# Sampling error of area-scaled percolation simulations

Percolation runs on a small oxide patch of area $A_s$ can be used to find the breakdown time of a larger gate of area $A$. The question is how precisely $M$ independent runs fix that time. The first answer worked out below takes $1/\sqrt M$ as the sampling error, and it is **wrong**. The mended answer follows from counting the runs that fail early enough to bear on the large area.

## Model and estimator

We model a SiO₂ film of thickness 5 nm by cubic cells of assumed edge $a$ = 1 nm, so that a column across the film holds $n$ = 5 cells. The cells are assumed to become defective independently and at a constant rate $1/\tau$. A given cell is then defective at time $t$ with probability $\lambda=1-e^{-t/\tau}$. A column conducts when all its cells are defective, and an area breaks down when its first column conducts. All numbers below belong to this model.

An area $A$ contains $A/a^2$ independent columns. Its failure probability $F_A$ and cumulative hazard $H_A$ are therefore given by

$$
1-F_A(t)=(1-\lambda^n)^{A/a^2}=e^{-H_A(t)},\qquad H_A(t)=-\frac{A}{a^2}\ln(1-\lambda^n). \tag{1}
$$

A subscript $s$ marks the same quantities for the patch. With the area ratio $r=A/A_s\ge1$, Eq. (1) gives the weakest-link rule $H_A=rH_s$. The time sought is the characteristic time $\eta_A$, at which $H_A=1$ and a fraction $1-1/e$, or 63 percent, of the large gates have failed. At that time $H_s=1/r$, so the failure probability of a patch is

$$
p=F_s(\eta_A)=1-e^{-1/r}. \tag{2}
$$

The local Weibull slope is

$$
\beta(t)=\frac{d\ln H_s}{d\ln t}=\frac{n\,(t/\tau)\,e^{-t/\tau}\lambda^{n-1}}{-(1-\lambda^n)\ln(1-\lambda^n)}. \tag{3}
$$

It is the same function for every area and tends to $n$ as $t\to0$. Written without an argument, $\beta$ means $\beta(\eta_A)$. Differentiating $F_s=1-e^{-H_s}$ gives $dF_s/d\ln t=\beta(t)H_s(1-F_s)$, and hence

$$
\left.\frac{dF_s}{d\ln t}\right|_{\eta_A}=\frac{\beta\,(1-p)}{r}. \tag{4}
$$

Inverting Eq. (1), the time at which the patch hazard reaches a value $y$ is

$$
t(y)=-\tau\ln\!\left[1-\left(1-e^{-ya^2/A_s}\right)^{1/n}\right]. \tag{5}
$$

Thus $\eta_A=t(1/r)$, and the characteristic time of the patch is $\eta_s=t(1)$.

Take a square patch of side 10 nm and a square gate of side 1000 nm, so that $r$ = 10000. Then $\eta_A/\tau$ = 0.0652 and $\beta$ = 4.84, while $\eta_s/\tau$ = 0.507 and $\beta(\eta_s)$ = 3.86. The slope changes between the two times. A straight Weibull line drawn from $\eta_s$ with the slope found there would give 0.71 times the true $\eta_A$, and one drawn with slope $n$ would give 1.23 times the true value.

We therefore read $\eta_A$ directly from the simulated sample, without fitting a distribution. Let $\hat F(t)$ be the fraction of the $M$ runs that have failed by time $t$. The estimate $\hat\eta$ is the time at which $\hat F$ reaches $p$. Specifically, it is the $k$-th smallest simulated time, where $k$ is the positive integer nearest to $Mp$. Its relative error $\sigma$ is defined as the standard deviation of $\ln\hat\eta$ over repetitions of the whole set of $M$ runs.

## The wrong attempt

**The following argument is wrong, and so are its results (W1) to (W3).** It is made for $r\gg1$, where $p\ll1$.

*Step 1.* The estimate is the time at which $\hat F$ crosses $p$. Its error comes from the standard deviation $\sigma_F$ of $\hat F(\eta_A)$.

*Step 2.* The fraction $\hat F$ is an average over $M$ independent runs, so its relative error is taken to be

$$
\frac{\sigma_F}{p}=\frac{1}{\sqrt M}\qquad\text{(wrong)}. \tag{W1}
$$

*Step 3.* For $p\ll1$, Eq. (2) gives $p\approx1/r$, and Eq. (4) becomes $d\ln F_s/d\ln t\approx\beta$. A relative error in the failed fraction turns into a relative error in time on division by $\beta$:

$$
\sigma_{\mathrm w}=\frac{1}{\beta\sqrt M}\qquad\text{(wrong)}. \tag{W2}
$$

*Step 4.* A target error $\varepsilon$ then calls for

$$
M_{\mathrm w}=\frac{1}{(\beta\varepsilon)^2}\qquad\text{(wrong)} \tag{W3}
$$

runs, rounded up to an integer.

According to this argument, 10⁶ runs fix $\eta_A$ to 0.0207 percent, and a target of 1 percent is met with 428 runs.

## The symptom

The area ratio is missing from (W2). The formula promises the same precision for a given number of runs however small the patch is made.

This can be turned into a test that needs no new simulation. Each patch consists of two independent halves, so the same simulated cells can be recorded as twice as many runs, each of area $A_s/2$. Formula (W2) then claims an error smaller by $\sqrt2$. Yet the failures before $\eta_A$ are nearly the same events as before. A half has failed by then with probability about $p/2$, so a failed patch supplies a second failed half with probability about $(p/2)^2/p=p/4$. The claimed gain comes from relabelling the data.

The proposed number of runs exposes the fault more sharply. The 428 patches together cover 4.28 percent of one large gate. The probability that none of them has failed by $\eta_A$ is

$$
(1-p)^M=e^{-M/r},
$$

which is 95.8 percent for $M=M_{\mathrm w}$. In all those sets of runs, the time sought lies before the first simulated breakdown. The probability that at least one run ends within a fraction $\varepsilon$ of $\eta_A$ is

$$
1-\left[1-F_s\big((1+\varepsilon)\eta_A\big)+F_s\big((1-\varepsilon)\eta_A\big)\right]^M,
$$

which is 0.41 percent. Since $\hat\eta$ is one of the simulated times, it cannot meet the target more often than that.

## The faulty line

The fault is in Step 2, Eq. (W1). The standard deviation of an average of $M$ independent terms is the standard deviation of one term divided by $\sqrt M$. Equation (W1) tacitly sets the relative standard deviation of one term equal to unity.

Here one term is an indicator, equal to 1 if the run has failed by $\eta_A$ and to 0 otherwise. Its mean is $p$ and its variance is $p(1-p)$. Its relative standard deviation is $\sqrt{(1-p)/p}$, which approaches $\sqrt r$ for large $r$. The number of early failures is binomial, and the line should read

$$
\frac{\sigma_F}{p}=\sqrt{\frac{1-p}{Mp}}. \tag{6}
$$

For $r\gg1$ the right side is $1/\sqrt K$, where

$$
K=\frac Mr=\frac{MA_s}{A}\approx Mp \tag{7}
$$

is the expected number of runs that fail by $\eta_A$. The inverse square root must be taken of this number of events. The $M-k$ runs that end after $\hat\eta$ enter through their number alone: their breakdown times could all be postponed by any amount without changing the estimate.

## The mended derivation

Write $\hat F(t)=F_s(t)+\delta(t)$, where the sampling fluctuation $\delta$ has zero mean. The estimate satisfies $\hat F(\hat\eta)=k/M\approx p$. Expanding $F_s$ to first order about $\eta_A$ with Eq. (4) gives

$$
\frac{\beta(1-p)}{r}\,\ln\frac{\hat\eta}{\eta_A}+\delta(\eta_A)\approx0 .
$$

We have replaced $\delta(\hat\eta)$ by $\delta(\eta_A)$, which requires $K\gg1$. The count at $\eta_A$ fluctuates by about $K^{1/2}$, so about $K^{1/2}$ events lie between $\eta_A$ and $\hat\eta$. Their number fluctuates in turn by about $K^{1/4}$, which is smaller than the retained term by a factor of order $K^{-1/4}$. The sign shows that an excess of early failures makes the estimated time too short.

By Eq. (6), the standard deviation of $\delta(\eta_A)$ is $\sqrt{p(1-p)/M}$. By Eq. (2), $p/(1-p)=e^{1/r}-1$. Together these give

$$
\sigma=\frac{r}{\beta(1-p)}\sqrt{\frac{p(1-p)}{M}}
=\frac1\beta\sqrt{\frac rM}\,\sqrt{r\left(e^{1/r}-1\right)}. \tag{8}
$$

For $r=1$ this is $\sqrt{e-1}/(\beta\sqrt M)$, so (W2) has the right order of magnitude when the full area is simulated. For large $r$ we use $r(e^{1/r}-1)=1+1/(2r)+\dots$ and obtain

$$
\boxed{\;\sigma\approx\frac{1}{\beta\sqrt K}=\frac1\beta\sqrt{\frac{A}{MA_s}}\;} \tag{9}
$$

The premises are independent runs, weakest-link scaling, an estimate read from the ordered sample, and $A_s\ll A\ll MA_s$. The slope is the local one at $\eta_A$.

Equation (9) passes the relabelling test, because it depends on the runs through their total area $MA_s$, which halving the patches leaves unchanged. The number of runs needed for a target error $\varepsilon$ is

$$
M=\frac{A}{A_s}\,\frac{1}{(\beta\varepsilon)^2}. \tag{10}
$$

## A check without linearisation

The distribution of $\hat\eta$ can be written down for any $k$. The hazard $H_s$, evaluated at the breakdown time of a run, exceeds $y$ with probability $e^{-y}$. For the $k$-th smallest of $M$ such values to lie at $y$, there must be $k-1$ runs below $y$, one at $y$ and $M-k$ above it. The density of $y=H_s(\hat\eta)$ is therefore

$$
g(y)=\frac{M!}{(k-1)!\,(M-k)!}\,\left(1-e^{-y}\right)^{k-1}e^{-(M-k+1)y}. \tag{11}
$$

With $t(y)$ from Eq. (5), the mean logarithmic offset $\mu$ and the error are

$$
\mu=\int_0^\infty g(y)\ln\frac{t(y)}{\eta_A}\,dy,\qquad
\sigma^2=\int_0^\infty g(y)\left[\ln\frac{t(y)}{\eta_A}\right]^2dy-\mu^2. \tag{12}
$$

For $M\to\infty$ at fixed $k$, the variable $z=My$ has the gamma density $z^{k-1}e^{-z}/(k-1)!$. The mean and variance of $\ln z$ are then the digamma function $\psi(k)$ and its derivative $\psi'(k)$. If the slope is treated as constant across the width of this density, then $\ln(\hat\eta/\eta_A)=\beta^{-1}\ln(z/K)$, and

$$
\mu\approx\frac{\psi(k)-\ln K}{\beta},\qquad \sigma\approx\frac{\sqrt{\psi'(k)}}{\beta}. \tag{13}
$$

Set $k=K$. The expansion $\psi'(K)=K^{-1}+\frac{1}{2}\,K^{-2}+\dots$ recovers Eq. (9), with a relative correction $\frac{1}{4}\,K^{-1}$. The offset becomes $\mu\approx-1/(2\beta K)$, smaller in magnitude than $\sigma$ by the factor $1/(2\sqrt K)$. At the other extreme, $K=1$, we have $\psi'(1)=\pi^2/6$, and the error in Eq. (13) is 1.28 times that of Eq. (9).

## The size of the error

The table gives the relative time error in percent for the model oxide, with $\beta$ = 4.84 and $r$ = 10000. The last column is the numerical integral of Eq. (12), which includes the variation of the slope.

| Runs $M$ | Rank $k$ | Wrong, Eq. (W2) | Mended, Eq. (9) | Integral, Eq. (12) |
|---|---|---|---|---|
| 10⁴ | 1 | 0.207 | 20.7 | 26.3 |
| 10⁵ | 10 | 0.0654 | 6.54 | 6.70 |
| 10⁶ | 100 | 0.0207 | 2.07 | 2.07 |
| 4 × 10⁶ | 400 | 0.0103 | 1.03 | 1.03 |

In the last two rows Eq. (9) agrees with the integral to within one percent of its value. In the first row the premise $K\gg1$ is not met, and Eq. (13) gives the closer value, 26.5 percent.

Compared with Eq. (9), the wrong formula understates the error by the factor $\sqrt{A/A_s}$ = 100, whatever the number of runs. With 10⁶ runs, about 100 events fix the time, and the error is 2.07 percent instead of the claimed 0.0207 percent. Integrating Eq. (11) over the range $|\ln(\hat\eta/\eta_A)|<\sigma_{\mathrm w}$ shows that the claimed error bar contains the true time with probability 0.80 percent. A bar of one standard deviation on a normal variable does so with probability 68 percent. Quoting $1/\sqrt M$ itself as the time error, without the factor $1/\beta$, gives 0.10 percent, which is still too small by the factor $\sqrt r/\beta$ = 20.7.

The number of runs is underestimated by the full area ratio. A target of 1 percent requires, by Eq. (10), 4.27 × 10⁶ runs instead of 428. Their total area is $A/(\beta\varepsilon)^2$, or 427 times the area of the gate, and within the premises of Eq. (9) it is the same for every choice of patch size.

The plot below shows the relative time error against the number of runs for $r$ = 10000 and $\beta$ = 4.84, with the integrals of Eq. (12) as points. Equations (W2) and (9) give parallel lines a factor of 100 apart: the wrong line lies below the 1 percent target over the whole range, while the mended one reaches it only at 4.27 × 10⁶ runs. The points follow Eq. (9) except at small $M$, where few runs fail by $\eta_A$ and Eq. (13), drawn with $k=K$, describes them better.

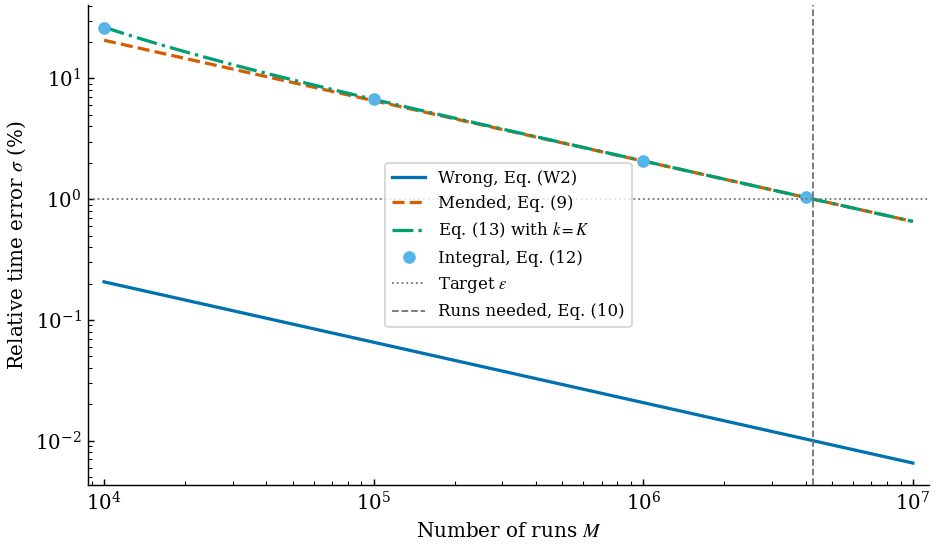

